\section*{Regeneration time of a cross-coupled sense amplifier}

\subsection*{1. Statement}

\paragraph{Circuit and conventions.}
A cross-coupled sense amplifier consists of two inverting stages, each with its input connected to the output of the other. The outputs are nodes 1 and 2. Each node has a capacitance $C>0$ to ground, and a capacitance $C_c\ge 0$ joins the two nodes. A capacitor to a rail at constant voltage carries the same current as one to ground and is counted in $C$. Every capacitor with one terminal on each node is counted in $C_c$. Thus, if the output wires couple through $C_w$ and each stage has a capacitance $C_{io}$ between its input and its output, then $C_c=C_w+2C_{io}$.

At the balance point both nodes are at a voltage $V_M$ and neither stage delivers current. The node voltages are written $V_M+v_1$ and $V_M+v_2$. A stage whose input and output deviate from $V_M$ by $v_{\rm in}$ and $v_{\rm out}$ delivers a current $f(v_{\rm in},v_{\rm out})$, counted positive into its output node, with $f(0,0)=0$. Node 1 therefore receives $f(v_2,v_1)$ and node 2 receives $f(v_1,v_2)$. The transconductance and the output conductance per side are
\begin{equation}
g_m=-\frac{\partial f}{\partial v_{\rm in}},\qquad g=-\frac{\partial f}{\partial v_{\rm out}},
\end{equation}
evaluated at balance, and we take $g_m>0$ and $g\ge0$. In a stage made of an n-channel and a p-channel transistor the two currents add, so $g_m$ and $g$ are each sums over both transistors. The difference voltage and the common-mode voltage are
\begin{equation}
v_d=v_1-v_2,\qquad v_{\rm cm}=\tfrac12(v_1+v_2).
\label{eq:modes}
\end{equation}
At $t=0$ they have the values $V_0$ and $V_{\rm cm}$, and the nodes are numbered so that $V_0>0$. The regeneration time $t_r$ is the time at which $v_d$ reaches a prescribed level $V_1>V_0$.

\paragraph{Premises.}
\begin{itemize}
\item[P1.] The capacitances are lumped and constant, and the current of a stage follows its terminal voltages without delay.
\item[P2.] The two sides have the same $C$ and the same function $f$.
\item[P3.] For deviations up to $|V_{\rm cm}|+V_1/2$ in magnitude, the current is linear:
\begin{equation}
f(v_{\rm in},v_{\rm out})=-g_m v_{\rm in}-g\,v_{\rm out}.
\label{eq:linear}
\end{equation}
\item[P4.] From $t=0$ onward the amplifier is switched on, its supplies are constant, and no signal, leakage or noise current enters the nodes. A bit line that stays attached is counted in the capacitances.
\end{itemize}

\paragraph{Result.}
Under P1 to P4, and provided $g_m>g$, the difference grows as $v_d=V_0e^{t/\tau}$ with $\tau=(C+2C_c)/(g_m-g)$. The regeneration time is
\begin{equation}
\boxed{\,t_r=\frac{C+2C_c}{g_m-g}\,\ln\frac{V_1}{V_0}\,}
\label{eq:result}
\end{equation}
and does not depend on $V_{\rm cm}$. If $g_m\le g$, the level $V_1$ is not reached. Below we use the abbreviations
\begin{equation}
C_d=C+2C_c,\qquad G=g_m-g,\qquad \tau=C_d/G.
\end{equation}

\paragraph{Consequences.}
The condition $g_m>g$ contains no capacitance, so a finite coupling slows regeneration without preventing it. At fixed $V_0$, $V_1$, $C$ and $G$, the slowing factor is
\begin{equation}
\frac{t_r(C_c)}{t_r(0)}=1+\frac{2C_c}{C}.
\label{eq:factor}
\end{equation}
We call the coupling strong when $C_c>C/2$, that is, when it supplies more than half of $C_d$. Suppose a change of layout, such as a grounded wire between the outputs, lowers $C_c$ by $\Delta C_c$ and raises the ground capacitance of each node by $\Delta C$. It shortens $t_r$ if $\Delta C<2\Delta C_c$ and lengthens it if $\Delta C>2\Delta C_c$.

Each halving of $V_0$ adds $\tau\ln2$ to $t_r$. If a time $T$ is allotted to sensing, the condition $t_r\le T$ requires an initial difference of at least
\begin{equation}
V_{\min}=V_1e^{-T/\tau}.
\label{eq:vmin}
\end{equation}
The coupling thus enters the delay linearly, but enters the smallest resolvable signal through an exponent.

\paragraph{Model amplifier with strong coupling.}
Take the assumed parameters $C=4$~fF, $C_c=6$~fF, $g_m=0.5$~mA/V and $g=0.1$~mA/V. All numbers in this entry belong to this model. The coupling supplies 75\,\% of $C_d=16$~fF, and $\tau=40$~ps. A difference $V_0=10$~mV grows to $V_1=200$~mV in $t_r=120$~ps, which is 4.0 times the time without coupling. Halving $V_0$ adds 27.7~ps. The table compares this amplifier with the uncoupled one and with two further assumed values of $C_c$, for an allotted time $T=80$~ps.

The regeneration time $t_r$ is plotted against $V_0$ for $C_c=0$ and for the assumed couplings of 2, 6 and 12~fF, with $C$, $g_m$, $g$ and $V_1$ held at the values above. On the logarithmic $V_0$ axis each curve is a straight line whose steepness is proportional to $C+2C_c$, and it crosses the allotted time $T$ at $V_0=V_{\min}$. The coupling of the model amplifier makes the line only 4.0 times as steep as without coupling, but moves this crossing from 0.0671~mV to 27.1~mV.

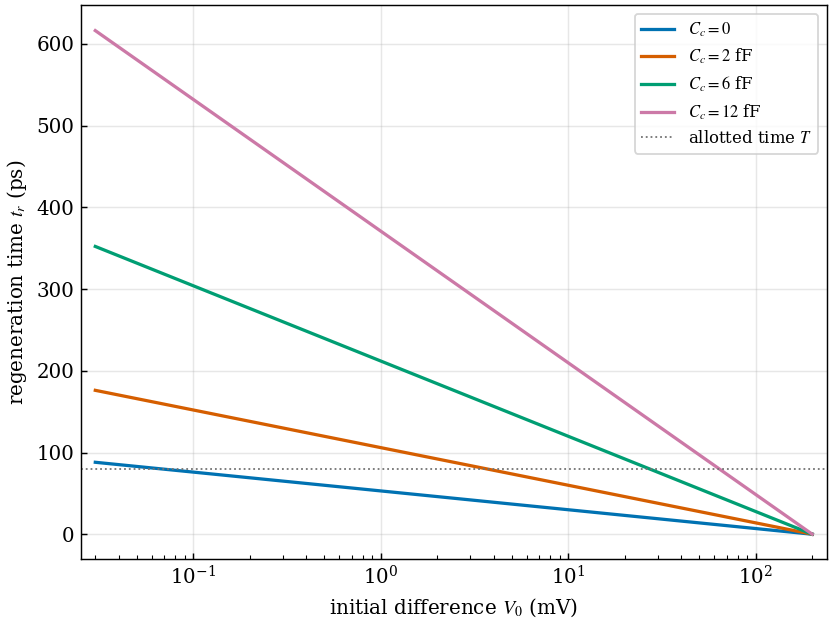

\begin{center}
\begin{tabular}{cccc}
\hline
$C_c$ (fF) & $\tau$ (ps) & $t_r$ (ps) & $V_{\min}$ (mV)\\
\hline
0 & 10 & 30.0 & 0.0671\\
2 & 20 & 59.9 & 3.66\\
6 & 40 & 120 & 27.1\\
12 & 70 & 210 & 63.8\\
\hline
\end{tabular}
\end{center}

\subsection*{2. First derivation: node equations and normal modes}

\paragraph{Node equations.}
Measured from their values at balance, the charges on the capacitor plates attached to the two nodes are
\begin{equation}
q_1=Cv_1+C_c(v_1-v_2),\qquad q_2=Cv_2+C_c(v_2-v_1).
\label{eq:charges}
\end{equation}
By Kirchhoff's current law and P4, each charge changes at the rate at which the stage driving that node delivers current. With a dot for the time derivative, P1 to P3 give
\begin{align}
C\dot v_1+C_c(\dot v_1-\dot v_2)&=-g\,v_1-g_mv_2,\label{eq:node1}\\
C\dot v_2+C_c(\dot v_2-\dot v_1)&=-g\,v_2-g_mv_1.\label{eq:node2}
\end{align}
For the column vector $\mathbf v=(v_1,v_2)^{\mathsf T}$ these read $\mathsf M\dot{\mathbf v}=-\mathsf K\mathbf v$, where
\begin{equation}
\mathsf M=\begin{pmatrix}C+C_c&-C_c\\-C_c&C+C_c\end{pmatrix},\qquad
\mathsf K=\begin{pmatrix}g&g_m\\g_m&g\end{pmatrix}.
\end{equation}
Since $\det\mathsf M=C(C+2C_c)>0$, the system can be solved for $\dot{\mathbf v}$, and the two initial voltages fix its solution.

\paragraph{Normal modes.}
A solution proportional to $e^{st}$ exists when $s\mathsf M+\mathsf K$ is singular. Its determinant is a difference of two squares and factorises:
\begin{align}
\det(s\mathsf M+\mathsf K)&=[s(C+C_c)+g]^2-[g_m-sC_c]^2\nonumber\\
&=(sC_d-G)(sC+g_m+g).
\label{eq:det}
\end{align}
To identify the motion that belongs to each factor, take $\mathbf e_+=(1,1)^{\mathsf T}$ and $\mathbf e_-=(1,-1)^{\mathsf T}$. Both are eigenvectors of both matrices:
\begin{align}
\mathsf M\mathbf e_+&=C\,\mathbf e_+, & \mathsf K\mathbf e_+&=(g_m+g)\,\mathbf e_+,\\
\mathsf M\mathbf e_-&=C_d\,\mathbf e_-, & \mathsf K\mathbf e_-&=-G\,\mathbf e_-.
\end{align}
By \eqref{eq:modes}, $\mathbf v=v_{\rm cm}\mathbf e_++\tfrac12v_d\,\mathbf e_-$. Inserting this and equating the coefficients of the two independent vectors separates the system into
\begin{equation}
C_d\,\dot v_d=G\,v_d,\qquad C\,\dot v_{\rm cm}=-(g_m+g)\,v_{\rm cm}.
\label{eq:separate}
\end{equation}

\paragraph{Integration.}
The first equation states that $v_de^{-Gt/C_d}$ has zero time derivative, so $v_d=V_0e^{Gt/C_d}$. This is constant for $G=0$ and decreases for $G<0$, and in neither case does it reach $V_1$. For $G>0$ it grows with the time constant $\tau=C_d/G$. The second equation describes a decay with the time constant
\begin{equation}
\tau_{\rm cm}=\frac{C}{g_m+g},
\end{equation}
which does not contain $C_c$ and equals 6.67~ps in the model amplifier. The node voltages are therefore
\begin{equation}
v_{1,2}(t)=V_{\rm cm}e^{-t/\tau_{\rm cm}}\pm\tfrac12V_0e^{t/\tau},
\label{eq:solution}
\end{equation}
with the upper sign for node 1. As long as $v_d\le V_1$, neither exceeds $|V_{\rm cm}|+V_1/2$ in magnitude, so the motion stays inside the range of P3. Setting $V_0e^{t_r/\tau}=V_1$ and taking the logarithm gives $t_r=\tau\ln(V_1/V_0)$, which is \eqref{eq:result}.

\paragraph{Origin of the factor 2.}
In the mode $\mathbf e_-$, a rise of one node by $u$ is accompanied by a fall of the other by $u$. The voltage across $C_c$ changes by $2u$, and the rising node must receive the charge $Cu+2C_cu$. In the mode $\mathbf e_+$ the voltage across $C_c$ does not change, and the coupling capacitor takes no charge.

The same capacitance sets the initial difference when the signal is supplied as a charge. Subtracting the two relations \eqref{eq:charges} gives $q_1-q_2=C_dv_d$. A charge $Q$ placed on node 1 of the balanced circuit at $t=0$ thus produces $V_0=Q/C_d$, and for $0<Q<C_dV_1$
\begin{equation}
t_r=\frac{C_d}{G}\ln\frac{C_dV_1}{Q}.
\end{equation}
At fixed signal charge, the coupling increases both the prefactor and the logarithm.

\subsection*{3. Second derivation: symmetry and energy balance}

This route uses neither the node equations nor their modes. It finds the path of the circuit from symmetry, and the time along that path from the stored energy and the delivered power. In place of P3 it starts from a weaker premise:
\begin{itemize}
\item[P3$'$.] The function $f$ is continuously differentiable and odd, $f(-a,-b)=-f(a,b)$.
\end{itemize}
The linear law \eqref{eq:linear} is a special case. We first take $V_{\rm cm}=0$ and remove this restriction in the last step.

\paragraph{The path.}
Because $C>0$, the quadratic form $\tfrac12C(v_1^2+v_2^2)+\tfrac12C_c(v_1-v_2)^2$ of the capacitor network is positive definite, so node charges and node voltages determine each other. The charges change at rates that are continuously differentiable functions of the voltages. By the Picard--Lindel\"of uniqueness theorem, an initial pair $(v_1,v_2)$ then determines a single motion.

Two operations turn any possible motion into another possible motion. One is the exchange of the nodes, by P2. The other is the reversal of the signs of both deviations, which reverses the capacitor currents by P1 and the stage currents by P3$'$. Applied together they give the map
\begin{equation}
(v_1,v_2)\longmapsto(-v_2,-v_1).
\end{equation}
The initial state $(V_0/2,-V_0/2)$ is unchanged by this map. The motion and its image therefore start from the same state, and by uniqueness they coincide. Hence
\begin{equation}
v_1=\tfrac12v_d,\qquad v_2=-\tfrac12v_d
\label{eq:path}
\end{equation}
throughout the motion, and the single variable $v_d$ describes the circuit.

\paragraph{Stored energy.}
On this path the three capacitors hold the energy
\begin{align}
W&=\tfrac12C\left(V_M+\tfrac12v_d\right)^2+\tfrac12C\left(V_M-\tfrac12v_d\right)^2+\tfrac12C_cv_d^2\nonumber\\
&=CV_M^2+W_d,\qquad W_d=\tfrac14(C+2C_c)\,v_d^2.
\label{eq:energy}
\end{align}
The terms linear in $v_d$ cancel, and $CV_M^2$ is constant. Of the excess energy $W_d$, the two grounded capacitors together hold $Cv_d^2/4$, because each sees half the difference. The coupling capacitor sees the whole difference and holds $C_cv_d^2/2$. The ratio of these energies is $2C_c/C$, which accounts for the factor 2 on this route.

\paragraph{Delivered power.}
On the path \eqref{eq:path}, node 1 receives the current
\begin{equation}
J(v_d)=f\!\left(-\tfrac12v_d,\tfrac12v_d\right),
\label{eq:J}
\end{equation}
and by P3$'$ node 2 receives $-J(v_d)$. The power that flows into the capacitor network is the sum of node voltage times entering current:
\begin{equation}
P=\left(V_M+\tfrac12v_d\right)J-\left(V_M-\tfrac12v_d\right)J=v_d\,J(v_d).
\label{eq:power}
\end{equation}
The capacitors dissipate nothing, and by P4 they receive no other power. Conservation of energy thus gives $dW_d/dt=P$.

\paragraph{Time along the path.}
If $J>0$ for $V_0\le v_d\le V_1$, the energy rises monotonically over this interval, and an increment $dW_d=\tfrac12C_dv_d\,dv_d$ takes the time $dW_d/P$. Summing these times gives
\begin{equation}
t_r=\int\frac{dW_d}{P}=\frac{C+2C_c}{2}\int_{V_0}^{V_1}\frac{dv}{J(v)}.
\label{eq:quadrature}
\end{equation}
Now impose the linear law \eqref{eq:linear}. Then $J=\tfrac12Gv_d$ and $P=\tfrac12g_mv_d^2-\tfrac12gv_d^2$: the transconductances supply power and the output conductances absorb it. For $g_m\le g$ the stored energy cannot rise, and $V_1$ is not reached. For $g_m>g$, comparison with \eqref{eq:energy} shows that $P=(2G/C_d)W_d$, so
\begin{equation}
t_r=\frac{C_d}{2G}\ln\frac{W_d(V_1)}{W_d(V_0)}
=\frac{C_d}{2G}\ln\frac{V_1^2}{V_0^2}
=\frac{C+2C_c}{g_m-g}\ln\frac{V_1}{V_0}.
\end{equation}

\paragraph{Nonzero common mode.}
Under P3 the circuit is linear, and the sum of two motions is a motion. Split the initial state as
\begin{equation}
(v_1,v_2)\big|_{t=0}=\left(\tfrac12V_0,-\tfrac12V_0\right)+(V_{\rm cm},V_{\rm cm}).
\end{equation}
The first part evolves as found above. The second is unchanged by the exchange of the nodes, so by uniqueness its motion keeps $v_1=v_2=u$ and contributes nothing to $v_d$. In that motion $C_c$ stays uncharged, and each stage delivers the current $-(g_m+g)u$, opposite in sign to $u$. Thus $|u|$ does not exceed $|V_{\rm cm}|$, and the sum of the two motions stays inside the range of P3 up to $t_r$. This proves \eqref{eq:result} for nonzero $V_{\rm cm}$ as well.

\subsection*{4. What each route assumes}

\paragraph{Shared premises.}
Both routes use P1, P2 and P4, in different places. In the first, P1 makes $\mathsf M$ constant, P2 gives $\mathsf M$ and $\mathsf K$ their common eigenvectors, and P4 makes the equations homogeneous with constant coefficients. In the second, P1 gives the quadratic form of the energy, P2 gives the exchange symmetry, and P4 closes the energy balance. The condition $g_m>g$ appears in the first as the existence of a positive root of \eqref{eq:det}, and in the second as a positive net power.

\paragraph{The first route: linearity from the start.}
The matrix $\mathsf K$ rests on P3. In return the route gives both node waveforms \eqref{eq:solution} for any initial state within the linear range, and its node equations can be written down when the sides differ. Let the ground capacitances be $C+\delta$ at node 1 and $C-\delta$ at node 2, with $|\delta|<C$. The difference and the half sum of the modified equations \eqref{eq:node1} and \eqref{eq:node2} are
\begin{equation}
C_d\dot v_d+2\delta\,\dot v_{\rm cm}=Gv_d,\qquad
C\dot v_{\rm cm}+\tfrac12\delta\,\dot v_d=-(g_m+g)v_{\rm cm}.
\end{equation}
The determinant \eqref{eq:det} acquires the extra term $-\delta^2s^2$, so the two rates are unchanged to first order in $\delta$. To that order we may insert the unperturbed $v_{\rm cm}=V_{\rm cm}e^{-t/\tau_{\rm cm}}$ in the first equation. Its solution with $v_d(0)=V_0$ is
\begin{equation}
v_d=(V_0+V_\delta)\,e^{t/\tau}-V_\delta\,e^{-t/\tau_{\rm cm}},\qquad
V_\delta=\frac{2\delta\,V_{\rm cm}}{G\,(\tau+\tau_{\rm cm})}.
\label{eq:offset}
\end{equation}
The sign of the growing term is that of $V_0+V_\delta$, so $V_\delta$ acts as an input offset. The independence of \eqref{eq:result} from $V_{\rm cm}$ therefore rests on P2. For an assumed $\delta=0.2$~fF and $V_{\rm cm}=50$~mV, the model amplifier has $V_\delta=1.07$~mV, against 3~mV without coupling. By lengthening $\tau$, the coupling lowers this offset. The second route does not cover this case, because unequal capacitances remove the symmetry that led to \eqref{eq:path}.

\paragraph{The second route: symmetry from the start.}
Up to \eqref{eq:quadrature}, this route assumes identical sides, an odd characteristic, $V_{\rm cm}=0$ and $J>0$ between $V_0$ and $V_1$. It does not assume linearity. The capacitances stand outside the integral, so the slowing factor \eqref{eq:factor} holds for every characteristic that meets these conditions. Linearity is used afterwards, to obtain the logarithm and to superpose the common mode.

As an example, take the odd model characteristic
\begin{equation}
f=-g_mv_{\rm in}\left(1-\frac{v_{\rm in}^2}{U^2}\right)-g\,v_{\rm out},
\label{eq:cubic}
\end{equation}
where $U$ is a positive voltage scale and $g_m>g$. Equation \eqref{eq:J} gives
\begin{equation}
J(v)=\frac{Gv}{2}\left(1-\frac{v^2}{V_\infty^2}\right),\qquad V_\infty=2U\sqrt{\frac{G}{g_m}},
\end{equation}
which is positive for $0<v<V_\infty$. In \eqref{eq:quadrature} we have $1/J=(2/G)\,[1/v+v/(V_\infty^2-v^2)]$, and for $V_1<V_\infty$ integration yields
\begin{equation}
t_r=\tau\ln\frac{V_1}{V_0}+\frac{\tau}{2}\ln\frac{V_\infty^2-V_0^2}{V_\infty^2-V_1^2}.
\label{eq:nonlinear}
\end{equation}
The first term is \eqref{eq:result}. The second is positive and smaller than $-\tfrac12\tau\ln(1-V_1^2/V_\infty^2)$, a bound that does not depend on $V_0$. Its share of $t_r$ therefore tends to zero as $V_0\to0$ at fixed $V_1$. With an assumed $U=300$~mV, the model amplifier has $V_\infty=537$~mV, and the second term adds 2.98~ps, or 2.5\,\%, to the linear result.

For the characteristic \eqref{eq:cubic}, the difference of the two stage currents at a general state is
\begin{equation}
f(v_2,v_1)-f(v_1,v_2)=\left[G-\frac{g_m}{U^2}\left(3v_{\rm cm}^2+\tfrac14v_d^2\right)\right]v_d.
\end{equation}
It depends on the common mode, so \eqref{eq:nonlinear} carries the premise $V_{\rm cm}=0$. Under P3 the term in $1/U^2$ is absent, and both routes give \eqref{eq:result} for every initial common mode within the linear range.